# Gap opening by covalent and polar energies in a bond-orbital model of SiC

We computed the gap of tetrahedral SiC in a bond-orbital model, which needs only the atomic s and p levels and the bond length $d$. Three energies follow from these inputs. The covalent energy $V_2$ couples the two hybrids that share a bond, the polar energy $V_3$ is half the difference between their levels, and the metallic energy $V_1$ of each atom couples neighbouring bonds. The first two split each bond into a bonding and an antibonding level, $2\sqrt{V_2^2+V_3^2}$ apart. The third broadens these levels into bands and so takes part of the splitting back. To separate the roles of the settings, we varied $V_2$ and $V_3$ and kept $V_1$ of both atoms at its SiC value (Fig. 1).

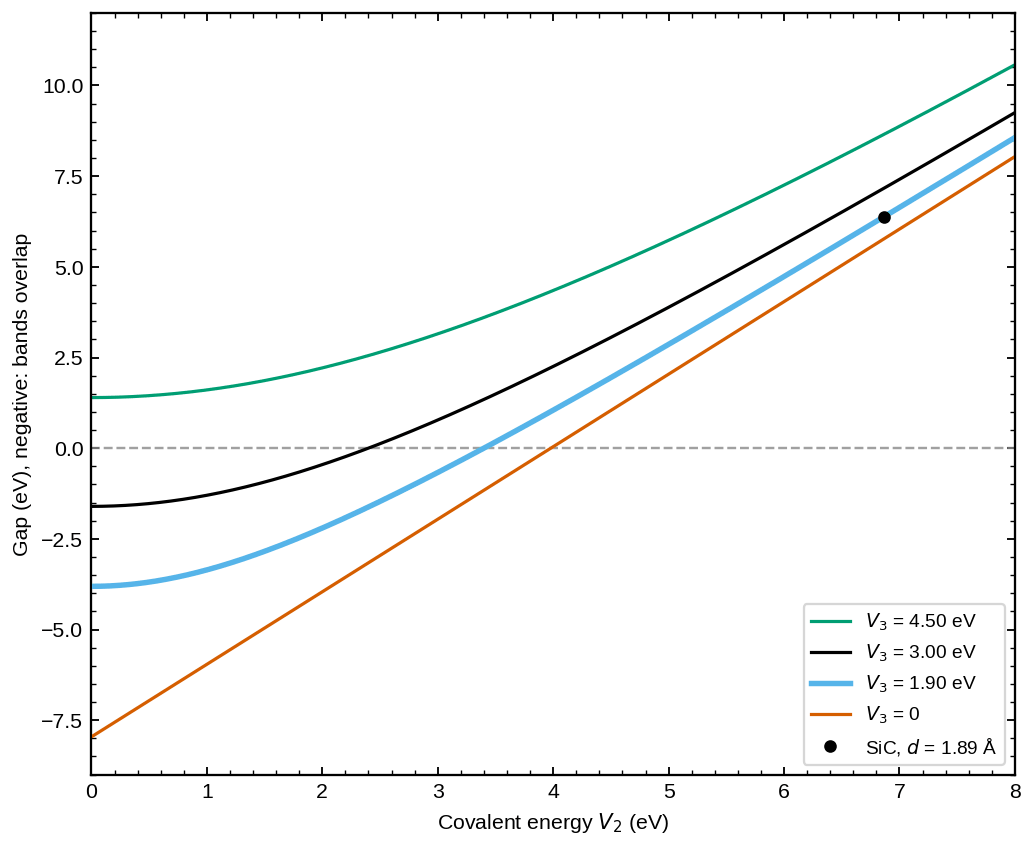

**Figure 1. Model gap against covalent energy for four polar energies.** The metallic energies are fixed at 1.81 eV (Si) and 2.17 eV (C) throughout, so only the light blue curve, drawn for the polar energy of SiC, passes through a real compound's parameters; the black marker shows where SiC lies on it. Below the dashed line the bonding and antibonding bands overlap.

## Two energies, one condition for a gap

With the SiC values of $V_1$ inserted, the gap in eV is

$$E_g = 2\sqrt{V_2^2+V_3^2} - 7.96 + 0.355\,\alpha_p, \qquad \alpha_p = \frac{V_3}{\sqrt{V_2^2+V_3^2}},$$

where $\alpha_p$ is the polarity of the bond. The last term never exceeds 0.36 eV, so the gap depends almost entirely on the combined length $\sqrt{V_2^2+V_3^2}$. The crossings of the dashed line bear this out. The orange curve, without polar energy, crosses at $V_2\approx4.0$ eV. The black curve crosses at about 2.4 eV, and $\sqrt{2.4^2+3.0^2}\approx3.8$ eV. The crossing of the light blue curve, combined with its own $V_3$ in the same way, gives a length between these two. In a plane with axes $V_2$ and $V_3$, the boundary between overlapping and separated bands is therefore close to a quarter circle.

The teal curve has no crossing because its polar energy alone exceeds the radius. Where the boundary meets the $V_3$ axis can be found from the left edge of the figure. There the gap rises by 2 eV for each eV of $V_3$, and the black curve starts 1.6 eV below zero, so a further 0.8 eV of polar energy closes the overlap. Above $V_3\approx3.8$ eV, the bands stay apart even without covalent coupling.

This radius is slightly smaller than the 4.0 eV found for the nonpolar case, and the difference has a definite origin. The bottom of the antibonding band is lowered by three times its metallic energy, whereas the top of the bonding band is raised by only one times its own. As polarity grows, the antibonding state moves onto silicon, the atom with the smaller $V_1$. The heavily weighted term shrinks, and less splitting is needed to open a gap.

## What the settings do at the SiC point

Because $V_2$ and $V_3$ add in quadrature, the effect of either one depends on the size of the other. At the left edge, going from the orange to the light blue curve raises the gap by about 4 eV. At the marker, the same change in $V_3$ yields only the short vertical distance down to the orange line. Expanding the square root gives $V_3^2/V_2 = 1.90^2/6.87\approx0.53$ eV for this distance, and the polarity term adds about 0.09 eV. The light blue curve also runs nearly parallel to the orange line here, whose slope is exactly 2. In this region the bond splitting is set mainly by covalent coupling, and an error in $V_2$ enters the gap almost doubled.

The metallic energies take back much of what this coupling opens. The bonding and antibonding levels of SiC lie 14.25 eV apart; subtracting the height of the marker leaves the part consumed by band broadening, which is more than half. The gap is thus a difference between two large energies, and modest errors in either are magnified in it. Gaps from this model can miss the real ones by a factor of two to five, with the largest errors in eV for compounds of first-row elements such as carbon. We therefore use the curves for trends and not for the value at the marker.

The horizontal axis can also be read as a bond-length scale, since $V_2\propto d^{-2}$. Following the light blue curve from the marker down to the dashed line roughly halves $V_2$. With the atomic levels held fixed, this corresponds to a bond longer by a factor of $\sqrt2$, or about 2.7 Å instead of 1.89 Å. So large a stretch is no prediction for a real crystal, but it measures how far the SiC parameters lie from band overlap within the model.

The calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
